Conduction-band mass of a rocksalt oxide from cation s and oxygen p hopping

QUESTION

I describe a rocksalt oxide by one s orbital on each cation and three p orbitals on each oxygen, with hopping between nearest neighbours. The cation level lies an energy D above the oxygen level, the s–p coupling is V and the bond length is d. How do I get the conduction band E(k) and its effective mass at Γ from this? Is Γ the band minimum, and what is the orbital character there? I would like to use the result for a Cd(1−x)Mg(x)O alloy in the virtual crystal approximation.

ANSWER

The mass at Γ is m* = ħ²D/(8V²d²), and the state at Γ is pure cation s. With s–p hopping alone, the three X points have the same energy, character and mass as Γ. A cation–cation hopping of the right sign makes Γ the single minimum. The derivation follows.

1. Premises and conventions

(a) Let e₁, e₂, e₃ be unit vectors along the cubic axes. Cations sit at d(n₁, n₂, n₃) with integers whose sum is even, oxygens at the points whose sum is odd. Each ion then has six neighbours of the other kind at ±d eᵢ, and the cubic lattice constant is a = 2d.

(b) Each cation carries one s orbital of energy Eₛ. Each oxygen carries p₁, p₂, p₃, of energy Eₚ = Eₛ − D with D > 0. The orbitals are real and orthonormal. The positive lobe of pᵢ points along +eᵢ.

(c) The Hamiltonian H has the full symmetry of the crystal and is real in this basis. It couples nearest neighbours and nothing further. Spin–orbit coupling is left out, so each band below holds two electrons per primitive cell.

(d) V ≠ 0 is the matrix element between a cation s orbital and the p₁ orbital of the oxygen at +d e₁ from it. By cubic symmetry the same V applies to p₂ along e₂ and p₃ along e₃.

2. Which hoppings survive, and with what sign

Take a bond along eⱼ and an orbital pᵢ with i ≠ j. The mirror plane that contains the bond and is perpendicular to eᵢ leaves s unchanged and turns pᵢ into −pᵢ. Since H is invariant, the matrix element equals its own negative and vanishes. So pᵢ couples to s along the axis i alone.

Now compare the two oxygens on that axis. Inversion about the cation leaves s unchanged and carries pᵢ at +d eᵢ into −pᵢ at −d eᵢ. Invariance of H therefore gives

   ⟨s|H|pᵢ at +d eᵢ⟩ = +V,   ⟨s|H|pᵢ at −d eᵢ⟩ = −V.

This change of sign is what decouples s from p at Γ.

3. The Bloch Hamiltonian

For N primitive cells with periodic boundary conditions, form Bloch sums with phases taken at the atomic positions:

   |s,k⟩ = N^(−1/2) Σ_R exp(ik·R) |s at R⟩
   |pᵢ,k⟩ = N^(−1/2) Σ_T exp(ik·T) |pᵢ at T⟩

where R runs over the cations and T over the oxygens. In ⟨s,k|H|pᵢ,k⟩ the phase of each bond is exp[ik·(T−R)]. Every cation contributes the same two terms, so the sum over R cancels the factor 1/N:

   hᵢ(k) = V exp(ikᵢd) − V exp(−ikᵢd) = 2iV sin(kᵢd).   (1)

There is no hopping within either sublattice, so the diagonal entries are Eₛ and three times Eₚ. In the order s, p₁, p₂, p₃ the matrix is

   | Eₛ    h₁    h₂    h₃ |
   | h₁*   Eₚ    0     0  |
   | h₂*   0     Eₚ    0  |
   | h₃*   0     0     Eₚ |

4. The bands

Let A be the amplitude of s and Bᵢ that of pᵢ. The eigenvalue equations are

   (E − Eₛ) A = Σᵢ hᵢBᵢ,   (E − Eₚ) Bᵢ = hᵢ* A.   (2)

Define

   S(k) = sin²(k₁d) + sin²(k₂d) + sin²(k₃d),

so that Σᵢ|hᵢ|² = 4V²S.

Suppose first that S > 0. Solutions with A = 0 need Σᵢ hᵢBᵢ = 0, which leaves two independent p combinations, both at E = Eₚ. Solutions with A ≠ 0 have E ≠ Eₚ, because E = Eₚ would force every hᵢ to vanish. The second equation then gives Bᵢ = hᵢ*A/(E − Eₚ), and inserting this into the first gives

   (E − Eₛ)(E − Eₚ) = 4V²S(k).   (3)

This quadratic equation has the roots

   E±(k) = (Eₛ + Eₚ)/2 ± √[D²/4 + 4V²S(k)].   (4)

If S = 0, all hᵢ vanish and the matrix is diagonal, with one eigenvalue Eₛ and three eigenvalues Eₚ. Equation (4), together with the two levels at Eₚ, reproduces this case too.

Electron counting identifies the conduction band. A cation with two valence s electrons and an oxygen with four p electrons supply six electrons per cell. These fill the three lower bands: the two at Eₚ and E₋, which obeys E₋ ≤ Eₚ. The upper band E₊ ≥ Eₛ is empty. The gap of the model is therefore Eₛ − Eₚ = D.

5. Where the minimum lies

Measure the conduction energy from the cation level: ε(k) = E₊(k) − Eₛ. Since Eₛ = (Eₛ + Eₚ)/2 + D/2,

   ε = √(D²/4 + 4V²S) − D/2 = 4V²S / [D/2 + √(D²/4 + 4V²S)].   (5)

The last form follows on multiplying and dividing by the sum of the root and D/2. It shows that ε ≥ 0, with equality precisely when S = 0, that is, when

   k = (π/d)(n₁, n₂, n₃) with integers nᵢ.

Not all of these points are equivalent. A difference of two of them is a reciprocal lattice vector if its product with every cation translation is a multiple of 2π. The translations d(1,1,0), d(1,0,1), d(0,1,1) and d(1,−1,0), with their permutations, require the three integers of the difference to be all even or all odd. This condition is also sufficient, because a cation translation has integers with an even sum.

The eight possible parity patterns thus combine in pairs into four distinct points: Γ, and the three X points (π/d)(1,0,0), (π/d)(0,1,0) and (π/d)(0,0,1). The band edge Eₛ is reached at all four.

The orbital character follows from (2). The ratio of total p weight to s weight is

   Σᵢ|Bᵢ|²/|A|² = 4V²S/(E − Eₚ)² = ε(ε + D)/(ε + D)² = ε/(ε + D),

where (3) was used in the form ε(ε + D) = 4V²S. Normalising the two weights to a sum of 1 gives

   s weight = (D + ε)/(D + 2ε),   p weight = ε/(D + 2ε).   (6)

At the band edge ε = 0 and the state is pure cation s. Oxygen p character enters as the energy rises.

6. The effective mass

Near Γ, sin²(kᵢd) = kᵢ²d² + O(k⁴), so S = k²d² + O(k⁴) with k² = k₁² + k₂² + k₃². The denominator in (5) tends to D/2 + D/2 = D. Hence

   ε(k) = (4V²d²/D) k² + O(k⁴).   (7)

The quadratic term depends on the length of k and not on its direction, so the mass is isotropic. The effective mass is defined by ε = ħ²k²/(2m*) at lowest order. Comparing coefficients gives ħ²/(2m*) = 4V²d²/D, and therefore

   m* = ħ²D/(8V²d²).   (8)

The same mass holds at each X point. Moving k by π/d along one axis changes the sign of one sine and leaves S, and with it the whole function ε(k), unchanged.

Second-order perturbation theory gives an independent route. Close to Γ the s state couples to three p states, each lower by D, with strengths |hᵢ| = 2|V sin(kᵢd)|. Each pushes the s state up by |hᵢ|²/D. The sum is 4V²S/D, whose quadratic part is (7). The conduction band curves upward because the repulsion from the oxygen levels is zero at Γ and grows with k. A larger V or d strengthens this growth and lowers the mass; a larger D weakens it and raises the mass.

7. The next order in k

The size of the departure from a parabola follows from the same formula. With X = 4V²S, expanding the root in (5) gives ε = X/D − X²/D³ + O(X³). Also sin²u = u² − u⁴/3 + O(u⁶). Collecting terms up to fourth order,

   ε = (4V²/D)(kd)² − (4V²/3D) Σᵢ(kᵢd)⁴ − (16V⁴/D³)(kd)⁴ + O(k⁶).   (9)

For k along a cubic axis, Σᵢ(kᵢd)⁴ = (kd)⁴. Dividing by the first term, the parabola exceeds the band energy by the fraction

   (1/3 + 4V²/D²)(kd)²   (10)

at leading order. The first part comes from the lattice sine, the second from the mixing with oxygen p.

8. What selects Γ over X

Extend premise (c) by a hopping −τ, with τ > 0, between the s orbitals of nearest cations. Each cation has twelve such neighbours, at d(±1,±1,0) and permutations. Their Bloch sum changes the s entry of the matrix to

   Eₛ − 4τC(k),   C = cos(k₁d)cos(k₂d) + cos(k₁d)cos(k₃d) + cos(k₂d)cos(k₃d).

The largest eigenvalue of a Hermitian matrix is at least as large as any diagonal entry. So E₊ ≥ Eₛ − 4τC ≥ Eₛ − 12τ, because C ≤ 3. Equality C = 3 requires all three cosines to be +1 or all three to be −1, and both cases are Γ up to a reciprocal lattice vector. If the gap at Γ,

   G = D − 12τ,

is positive, the upper band reaches this lower bound at Γ, which is then the single minimum. At X, C = −1 and the conduction level is Eₛ + 4τ, higher by 16τ.

The mass at Γ changes as well. There C = 3 − k²d² + O(k⁴), so the s entry itself gains 4τk²d², while the repulsion from the p levels now has the denominator G. Adding the two quadratic terms,

   1/m* = (8d²/ħ²)(V²/G + τ).   (11)

For τ → 0 this returns (8). The s–p formula is thus the Γ mass of the model in which cation–cation hopping is set to zero.

9. The alloy in the virtual crystal approximation

Return to τ = 0 and let each cation site R hold Mg or Cd. Write c_R = 1 for Mg and c_R = 0 for Cd; the mean of c_R is the Mg fraction x at every site. Place all ions on an ideal rocksalt lattice with a common bond length d, and give all oxygens the same level Eₚ. The s level above Eₚ at site R, and the coupling of that cation to its oxygens, are

   D_R = (1 − c_R) D_Cd + c_R D_Mg,   V_R = (1 − c_R) V_Cd + c_R V_Mg.

Both couplings refer to the bond length d of the alloy and have the same sign. The virtual crystal approximation replaces H by its average over the cation arrangements. Every s–p bond contains one cation, so both averages are linear in x:

   D(x) = (1 − x) D_Cd + x D_Mg,   V(x) = (1 − x) V_Cd + x V_Mg.   (12)

The averaged Hamiltonian is the same at every cation site and satisfies premises (a) to (d). Both cations bring two valence s electrons, so the electron count is unchanged. Equation (8) then applies with averaged parameters:

   m*(x) = ħ²D(x) / [8d²V(x)²].   (13)

The average is taken over H and not over the masses. At fixed d, the logarithmic derivative of (13) is

   (1/m*) dm*/dx = (D_Mg − D_Cd)/D(x) − 2(V_Mg − V_Cd)/V(x).   (14)

A higher Mg level raises the mass, and a weaker Mg–O coupling raises it further.

10. Numerical illustration

Take x = 0.2. The following are assumed parameters of the model: D_Cd = 2.5 eV, D_Mg = 8 eV, V_Cd = 1.6 eV, V_Mg = 1.5 eV, and a bond length d = 2.3 Å for the alloy. The results belong to this model and are not measured properties of the oxide.

Equation (12) gives

   D(x) = 3.60 eV,   V(x) = 1.58 eV.

With mₑ the free-electron mass, equation (13) gives

   m*(x) = 0.260 mₑ.

The same lattice with Cd on every cation site, at the same d, has m* = 0.176 mₑ. Replacing the fraction x by Mg has multiplied the mass by 1.48. Averaging the two end-member masses at this d would give 0.269 mₑ instead, which is larger than the mass of the averaged Hamiltonian.

To check the parabola at a finite wave vector, choose k along a cubic axis with kd = 0.1. The band formula (5) gives ε = 27.44 meV, and ħ²k²/(2m*) gives 27.74 meV. The parabola is too high by 1.1 percent, and the leading-order estimate (10) gives 1.1 percent. By (6), the oxygen p weight of this state is 0.75 percent, while at the band edge it is zero.

The energy E − Eₛ of the four bands is plotted against kd along a cubic axis from Γ to X, for τ = 0 and the alloy values D(x) = 3.60 eV and V(x) = 1.58 eV. The conduction band rises from zero at Γ, peaks halfway and returns to zero at X, so s–p hopping alone leaves the two minima equally deep. The gap D(x) separates them from the flat oxygen bands, and E₋ moves down by as much as E₊ moves up.

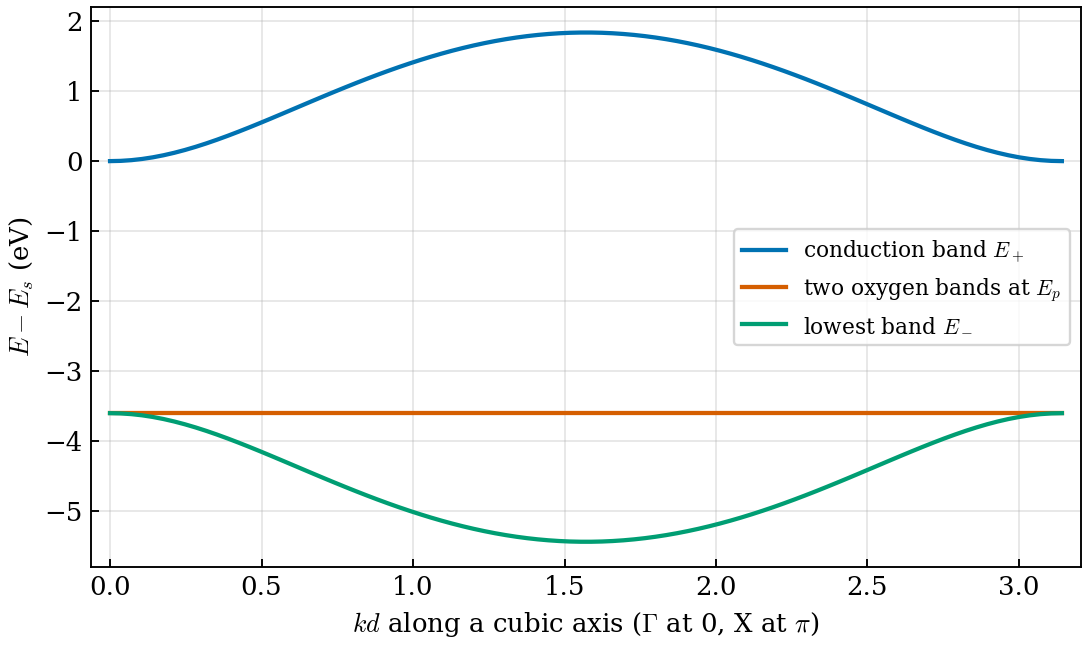

